# Voltage-ramp law for bias-temperature instability

A constant-voltage stress gives one time curve at one voltage. A linear voltage ramp passes through a whole range of voltages in one run. This page derives the threshold-voltage shift at the end of such a ramp, shows how two slopes of ramp data give both the voltage exponent $m$ and the time exponent $p$, and turns a ramp reading into a lifetime at use voltage. The setting is positive-bias stress of an n-channel transistor (nMOS) with an HfO$_2$ gate dielectric.

**Result.** If the shift under constant voltage is $D=CV^mt^p$, and the rate of shift is fixed by the present shift and the present voltage, then a ramp $V=Rt$ from zero gives

$$D(V,R)=\frac{C\,V^{m+p}}{\left[R\,(1+m/p)\right]^p}.$$

## Conventions and premises

**Shift.** $D$ is the increase of the threshold voltage above its value $V_{T0}$ in the fresh device. It is counted positive.

**Voltage.** $V=V_G-V_{T0}$ is the gate overdrive referred to the *fresh* threshold voltage. Since $V_{T0}$ is a fixed number, a linear ramp of the gate voltage $V_G$ is a linear ramp of $V$ with the same rate $R=dV/dt>0$. The growing shift does not enter $V$.

**Time.** On a ramp, $t=0$ is the instant at which $V=0$. If the gate starts lower, we take the device to be still fresh at that instant.

The derivation uses four premises:

1. **Power law.** A fresh device held at constant $V>0$ has $D=CV^mt^p$, with constants $C,m,p>0$. The same constants hold at one fixed temperature over the whole voltage range considered, including the use voltage.
2. **State premise.** For $D>0$ and $V>0$ the rate is a function of the present shift and the present voltage: $dD/dt=f(D,V)$. How the device reached $D$ does not matter.
3. **Fresh start.** On the ramp, $D$ is continuous, $D(0)=0$, and $D>0$ for $t>0$.
4. **Undisturbed reading.** The reading gives the shift at the stated ramp voltage, without recovery and without added stress.

The constant $C$ carries the unit of shift divided by (voltage$^m$ time$^p$). We abbreviate

$$n=\frac{m}{p}.$$

## Step 1: find the rate function

Premise 1 describes constant voltage. Premise 2 lets us extract from it a rate that also applies when the voltage changes.

Differentiate the power law at constant $V$:

$$\frac{dD}{dt}=p\,C V^m t^{p-1}.$$

This contains the time $t$, which must be replaced by the state $D$. At fixed $V$, the function $CV^mt^p$ rises continuously from zero without bound, so it takes each value $D>0$ exactly once, at

$$t=\left(\frac{D}{CV^m}\right)^{1/p}.$$

Insert this time into the derivative:

$$f(D,V)=p\,CV^m\left(\frac{D}{CV^m}\right)^{(p-1)/p}.$$

The power of $CV^m$ is $1-(p-1)/p=1/p$, and the power of $D$ is $1-1/p$. Therefore

$$\boxed{\,f(D,V)=p\,C^{1/p}\,V^{n}\,D^{\,1-1/p}\,}$$

Every pair $D>0$, $V>0$ lies on one constant-voltage curve. The constant-voltage data thus fix $f$ completely, and no new parameter enters for the ramp.

## Step 2: choose a variable that adds up

For $p<1$ the exponent $1-1/p$ is negative, so the rate diverges as $D\to0$ at fixed $V$. A change of variable removes this difficulty. Define

$$u=D^{1/p}.$$

The chain rule gives, for $D>0$,

$$\frac{du}{dt}=\frac1p D^{1/p-1}\frac{dD}{dt}.$$

Now insert the boxed rate. The factors $p$ and $1/p$ cancel, and so do the two powers of $D$:

$$\frac{du}{dt}=C^{1/p}\,V(t)^n.$$

The right-hand side no longer contains $u$. Each time interval therefore adds its own contribution to $u$, whatever was accumulated before. The shift $D$ itself does not have this property unless $p=1$.

Integrate from a small time $\varepsilon>0$ to $t$:

$$u(t)-u(\varepsilon)=C^{1/p}\int_\varepsilon^tV(t')^n\,dt'.$$

By premise 3, $u(\varepsilon)\to0$ as $\varepsilon\to0$. For a bounded voltage history the integral has a finite limit, and

$$D(t)=C\left[\int_0^tV(t')^n\,dt'\right]^p. \tag{1}$$

As a check, constant $V$ gives $D=C(V^nt)^p=CV^mt^p$, because $np=m$. This is premise 1 again.

## Step 3: insert the ramp

Set $V(t')=Rt'$ and take $V'=Rt'$ as the integration variable, so that $dt'=dV'/R$. The upper limit becomes the present voltage $V$:

$$\int_0^{t}(Rt')^n\,dt'=\frac1R\int_0^V V'^{\,n}\,dV'=\frac{V^{n+1}}{R(n+1)}.$$

Raise this to the power $p$ and multiply by $C$, as equation (1) requires. The voltage exponent is $p(n+1)=m+p$, so

$$\boxed{\,D(V,R)=\frac{C\,V^{m+p}}{[R(1+m/p)]^p}\,} \tag{2}$$

The extra $p$ in the voltage exponent has a simple origin: at fixed $R$, a higher end voltage also means a longer ramp.

## Step 4: read the exponents from two slopes

Take the logarithm of (2), with each quantity divided by a fixed unit:

$$\ln D=\ln C+(m+p)\ln V-p\ln R-p\ln(1+m/p).$$

The two slopes are

$$s_V=\left.\frac{\partial\ln D}{\partial\ln V}\right|_R=m+p,\qquad
s_R=\left.\frac{\partial\ln D}{\partial\ln R}\right|_V=-p.$$

Solving for the exponents gives

$$p=-s_R,\qquad m=s_V+s_R. \tag{3}$$

Mind the sign: $s_R$ is negative, so $m$ is smaller than $s_V$.

Three readings suffice. Write $D_{ij}$ for the shift at voltage $V_i$ on a ramp of rate $R_j$. Since (2) is a pure power law in each variable, finite differences give the slopes without approximation:

$$s_V=\frac{\ln(D_{11}/D_{21})}{\ln(V_1/V_2)},\qquad
p=\frac{\ln(D_{11}/D_{12})}{\ln(R_2/R_1)}. \tag{4}$$

A fourth reading provides a check. Equation (2) is a function of $V$ times a function of $R$, hence

$$D_{22}=\frac{D_{21}D_{12}}{D_{11}}. \tag{5}$$

If the exact shifts of four identical devices violate (5), at least one premise is false.

## Step 5: from the ramp to a lifetime

Ask how long a fresh device must be held at the end voltage $V_1$ to reach the same shift as the ramp. Equate $CV_1^mt_{eq}^p$ to (2):

$$t_{eq}=\frac{V_1}{R_1(1+n)}. \tag{6}$$

The ramp itself lasts $V_1/R_1$. It is therefore worth a fraction $1/(1+n)$ of its duration, spent at its end voltage.

Now let the failure criterion be the shift $D_{11}$, reached on the ramp at $V_1$. At the use voltage $V_u$ the same shift is reached after a time $t_u$ that satisfies

$$CV_u^mt_u^p=CV_1^mt_{eq}^p.$$

The constant $C$ cancels. Taking the power $1/p$ gives

$$t_u=\frac{V_1}{R_1(1+n)}\left(\frac{V_1}{V_u}\right)^{n}. \tag{7}$$

Conversely, if a lifetime $t_{req}$ is required, the highest permitted overdrive is

$$V_{max}=V_1\left(\frac{t_{eq}}{t_{req}}\right)^{1/n}. \tag{8}$$

The reading $D_{12}$ enters the projected lifetime through $p$. To find the effect of an error in this reading, keep $D_{11}$ and $s_V$ fixed and vary $D_{12}$. With $1+n=s_V/p$,

$$\ln t_u=\ln\frac{V_1}{R_1}-\ln\frac{s_V}{p}+\left(\frac{s_V}{p}-1\right)\ln\frac{V_1}{V_u}.$$

Its derivative with respect to $p$ is

$$\frac{\partial\ln t_u}{\partial p}=-\frac1p\left[(1+n)\ln\frac{V_1}{V_u}-1\right].$$

From (4), $\partial p/\partial\ln D_{12}=-1/\ln(R_2/R_1)$. The product of the two derivatives is

$$S=\frac{\partial\ln t_u}{\partial\ln D_{12}}=\frac{(1+n)\ln(V_1/V_u)-1}{p\,\ln(R_2/R_1)}. \tag{9}$$

A larger ratio of ramp rates reduces $S$ in inverse proportion to its logarithm.

## What the slopes do not test

It is tempting to take a good fit of both slopes as proof of the state premise. A counterexample shows that it is not. Replace premise 2 by a rate that depends on the clock time since the start of stress:

$$\frac{dD}{dt}=p\,CV(t)^m\,t^{p-1}.$$

At constant voltage this also integrates to $CV^mt^p$. On the ramp it gives

$$D_{clock}=p\,CR^m\int_0^t t'^{\,m+p-1}dt'=\frac{p\,CR^mt^{m+p}}{m+p}=\frac{C\,V^{m+p}}{R^p(1+n)}.$$

Both slopes agree with those of (2), and so does relation (5). The prefactor differs: it contains $(1+n)^{-1}$ in place of $(1+n)^{-p}$.

The difference can be tested with a fresh device held at $V_1$ for the time $t_{eq}$ of (6). Under the state premise its shift is $D_{11}$. Under the clock premise, the ramp reading implies $CV_1^m=D_{11}(1+n)(R_1/V_1)^p$, and the hold gives

$$D_{hold}=CV_1^mt_{eq}^p=D_{11}(1+n)^{1-p}. \tag{10}$$

For $p<1$ this is larger than $D_{11}$. The lifetime changes too. For the same ramp readings, the clock premise requires a value of $C$ that is larger by the factor $(1+n)^{1-p}$. Since $t_u\propto C^{-1/p}$ at a fixed criterion, the projected lifetime is multiplied by

$$(1+n)^{-(1-p)/p}. \tag{11}$$

The hold test thus belongs to the projection: the slopes supply $m$ and $p$, and the hold tests the premise that connects the ramp to constant voltage.

## Two departures from the ideal ramp

**Start at a nonzero voltage.** Let a fresh device start its ramp at $V_0>0$. The integral of Step 3 then runs from $V_0$ to $V$, and

$$D=C\left[\frac{V^{n+1}-V_0^{n+1}}{R(n+1)}\right]^p.$$

The rate slope is still $-p$. The voltage slope becomes

$$s_V=\frac{m+p}{1-(V_0/V)^{n+1}},$$

which exceeds $m+p$. Using (3) without this correction would overestimate $m$.

**Voltage staircase.** Let the voltage rise in $N$ equal steps of height $\delta=V/N$. The device spends a time $\delta/R$ at each level $k\delta$, for $k=1,\dots,N$, and is read at the end of the last level. Equation (1) turns the integral into a sum. The ratio of $u$ on the staircase to $u$ on the linear ramp is

$$q=\frac{n+1}{N^{n+1}}\sum_{k=1}^{N}k^n.$$

On the interval from $k-1$ to $k$, the increasing function $x^n$ lies between $(k-1)^n$ and $k^n$. Hence

$$0<\sum_{k=1}^Nk^n-\int_0^Nx^n\,dx<\sum_{k=1}^N\left[k^n-(k-1)^n\right]=N^n.$$

Multiplication by $(n+1)/N^{n+1}$ yields

$$1<q<1+\frac{n+1}{N}. \tag{12}$$

The shift is larger than on the linear ramp by the factor $q^p$. This factor does not contain $R$, so at fixed $V$ and $N$ the rate slope still gives $p$.

## Numerical illustration: positive-bias ramps of an HfO$_2$ nMOS

Consider a model HfO$_2$ nMOS that obeys the four premises. Its readings are invented for this exercise, and the results belong to the model. Fresh, identical devices are used for the two ramp rates.

| Reading | Overdrive (V) | Ramp rate (V/s) | Shift (mV) |
|---|---|---|---|
| $D_{11}$ | 1.5 | 0.1 | 40 |
| $D_{21}$ | 1.2 | 0.1 | 14 |
| $D_{12}$ | 1.5 | 1 | 25.2 |

**Exponents.** Equation (4) gives $s_V=$ 4.70 and $p=$ 0.201. By (3), $m=$ 4.50, and therefore $n=m/p=$ 22.4. Relation (5) predicts a fourth reading $D_{22}=$ 8.82 mV.

**Equivalent time.** The slow ramp to 1.5 V lasts 15 s. By (6) it is equivalent to 0.640 s at its end voltage.

**Lifetime.** Take $D_{11}=$ 40 mV as the failure criterion and a use overdrive of 0.6 V. Equation (7) projects a lifetime of 5.47 × 10⁸ s. This exceeds a required lifetime of 3 × 10⁸ s, for which (8) permits an overdrive of up to 0.616 V.

**Sensitivity.** Equation (9) gives $S=$ 44.3. If $D_{12}$ were read 1 mV higher, with the other two readings unchanged, a full recalculation with (4) and (7) would multiply the projected lifetime by 6.61.

**Hold test.** A fresh device held at 1.5 V for 0.640 s should show 40 mV under the state premise. Under the clock premise, (10) gives 498 mV, and (11) multiplies the projected lifetime by 3.49 × 10⁻⁶.

The lifetimes projected under the state premise and under the clock premise are compared as functions of the use overdrive $V_u$, for the same three ramp readings and the failure criterion $D_{11}=$ 40 mV. The required lifetime of 3 × 10⁸ s is reached at overdrives up to 0.616 V under the state premise, but only up to 0.352 V under the clock premise.

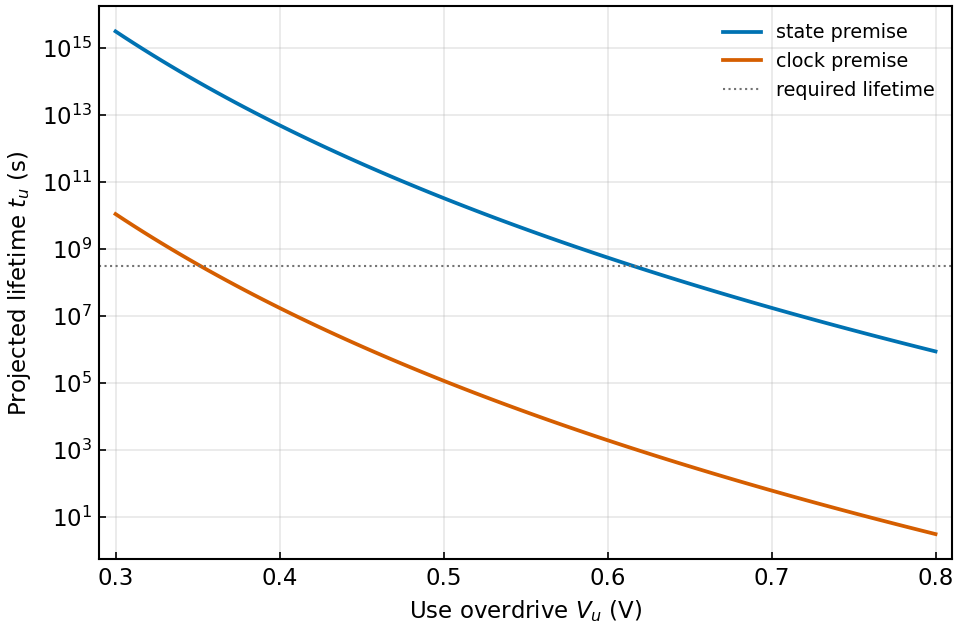

**Staircase.** If the slow ramp to 1.5 V were made of 150 equal steps, the shift would be larger than on the linear ramp by the factor $q^p=$ 1.016. The upper bound from (12) is 1.030.